## Appendix: A wrong linewidth from the short-time slope of the phase variance

The attempt below is **wrong**: it takes the initial slope of the phase variance for the linewidth.

### Model

An oscillator's relative amplitude deviation $a$ and its phase $\phi$, counted from the mean rotation, are taken to obey

$$\dot a=-2\Gamma_p a+\sqrt D\,\xi_a,\qquad \dot\phi=2\nu\Gamma_p a+\sqrt D\,\xi_\phi,\qquad D=\Gamma_+\frac{k_BT}{E_0}.\tag{1}$$

Here $2\Gamma_p$ is the amplitude relaxation rate, $\nu$ the dimensionless nonlinear frequency shift, $\Gamma_+$ the damping rate, $T$ the temperature and $E_0$ the oscillation energy. The $\xi$ are independent Gaussian white noises of unit strength. We assume stationarity and small amplitude fluctuations, $D\ll\Gamma_p$.

A time-domain record yields $V(t)=\langle[\phi(t_0+t)-\phi(t_0)]^2\rangle$ at lags $t\ge0$. We define the line as the spectrum of $e^{i\phi}$, which for Gaussian increments is

$$S(\Omega)=2\int_0^\infty e^{-V(t)/2}\cos\Omega t\,dt.\tag{2}$$

Widths $\Delta\omega=2\pi\Delta f$ are full widths at half maximum. A variance $V=\kappa t$ gives the Lorentzian $\kappa/(\Omega^2+\kappa^2/4)$, of width $\kappa$.

For a model of an FeB junction oscillator at 300 K, assume $\Gamma_+$ = 0.5 ns$^{-1}$, $\Gamma_p$ = 0.05 ns$^{-1}$, $E_0$ = 100 eV and $\nu$ = 3. All resulting numbers are the model's.

### The wrong attempt

1. At short lags $a$ contributes to $V$ at order $t^2$, so $V'(0)=D$.
2. The phase diffuses, so $V=Dt$ at all lags (**wrong**).
3. Hence $\Delta\omega=D$, or $\Delta f$ = 20.6 kHz (**wrong**).

### The symptom

The answer lacks $\nu$, although Eq. (1) converts amplitude noise into frequency noise. It also contradicts the record: at $t=1/D$ it predicts 1 rad², whereas the model's variance, derived below, is 9.99 rad².

### The faulty line

Line 2 extends the initial slope to all lags. The amplitude relaxes in $1/(2\Gamma_p)$ = 10 ns, but $e^{-V/2}$ falls to $1/e$ at 1560 ns. Equation (2) thus samples lags at which amplitude noise also diffuses the phase.

### The mended derivation

Equation (1) gives $\langle a(t)a(0)\rangle=(D/4\Gamma_p)e^{-2\Gamma_p|t|}$. Adding the two independent phase contributions,

$$V=Dt+2\nu^2D\Gamma_p\int_0^t(t-s)e^{-2\Gamma_ps}ds=D\left[(1+\nu^2)t-\nu^2\frac{1-e^{-2\Gamma_pt}}{2\Gamma_p}\right].\tag{3}$$

The slope $V'=D[1+\nu^2(1-e^{-2\Gamma_pt})]$ rises from $D$ to $(1+\nu^2)D$.

Equation (3) replaces the $V=Dt$ of line 2, and the plot compares the two for the model's $\nu$ = 3, $\Gamma_p$ = 0.05 ns$^{-1}$ and $D$ = 1.29 × 10⁻⁴ ns$^{-1}$. The variance follows $Dt$ only at lags well below the amplitude relaxation time of 10 ns, then crosses over to $(1+\nu^2)Dt$. By 1560 ns, where $e^{-V/2}$ has fallen to $1/e$, it has long since joined the upper line, so the final slope sets this model's linewidth.

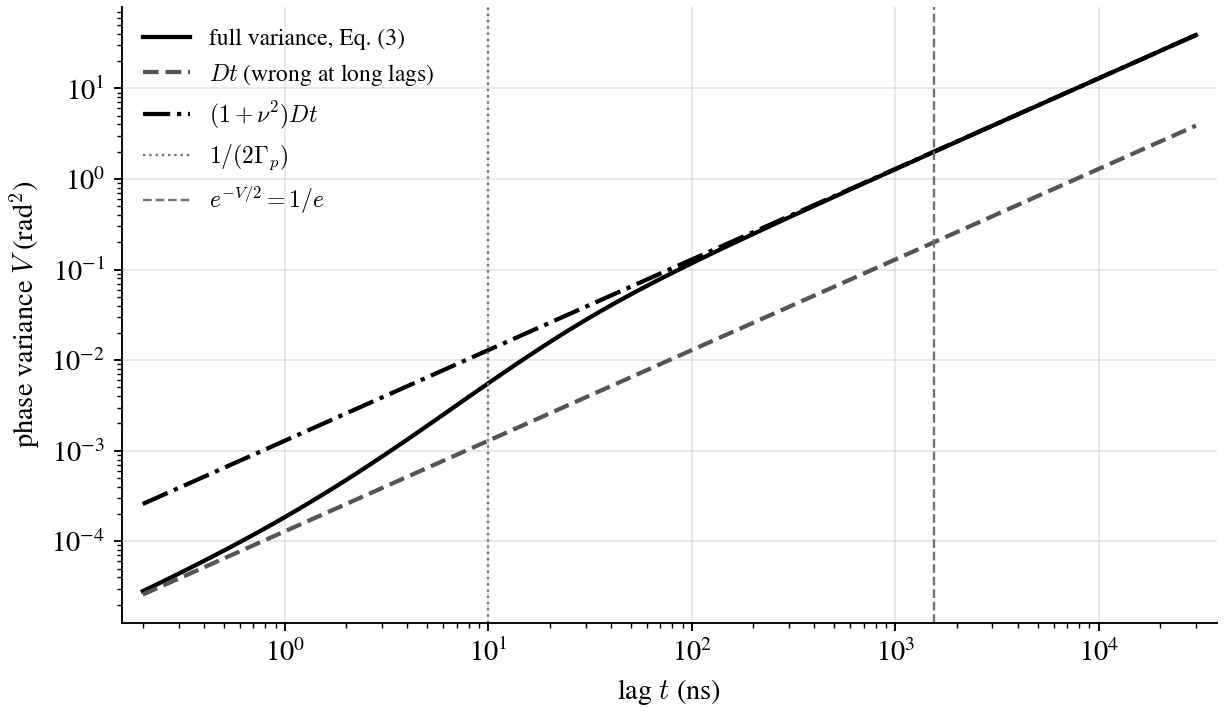

For $(1+\nu^2)D\ll\Gamma_p$, the subtracted term in Eq. (3) is at most $\nu^2D/(2\Gamma_p)\ll1$. The line is then Lorentzian, with

$$\Delta\omega_L=(1+\nu^2)D.$$

For $\nu^2D\gg\Gamma_p$, which with $D\ll\Gamma_p$ requires $|\nu|\gg1$, expand $V\simeq Dt+\sigma^2t^2$, where $\sigma^2=\nu^2D\Gamma_p$. At the decay time $1/\sigma$, both $\Gamma_p/\sigma$ and $D/\sigma$ are small, so the expansion holds and its quadratic term dominates. The line tends to the Gaussian $e^{-\Omega^2/2\sigma^2}$, with

$$\Delta\omega_G=|\nu|\sqrt{8\ln2\,D\Gamma_p}.$$

With the other parameters fixed, $\Delta\omega_L\propto T$ and $\Delta\omega_G\propto\sqrt T$.

### The size of the error

The model has $(1+\nu^2)D/\Gamma_p$ = 0.0259, so its line is Lorentzian, with $\Delta f$ = 206 kHz. Solving Eqs. (2) and (3) numerically for the half maximum gives 206 kHz. The short-time reading, 20.6 kHz, is too small by the factor $1+\nu^2$ = 10.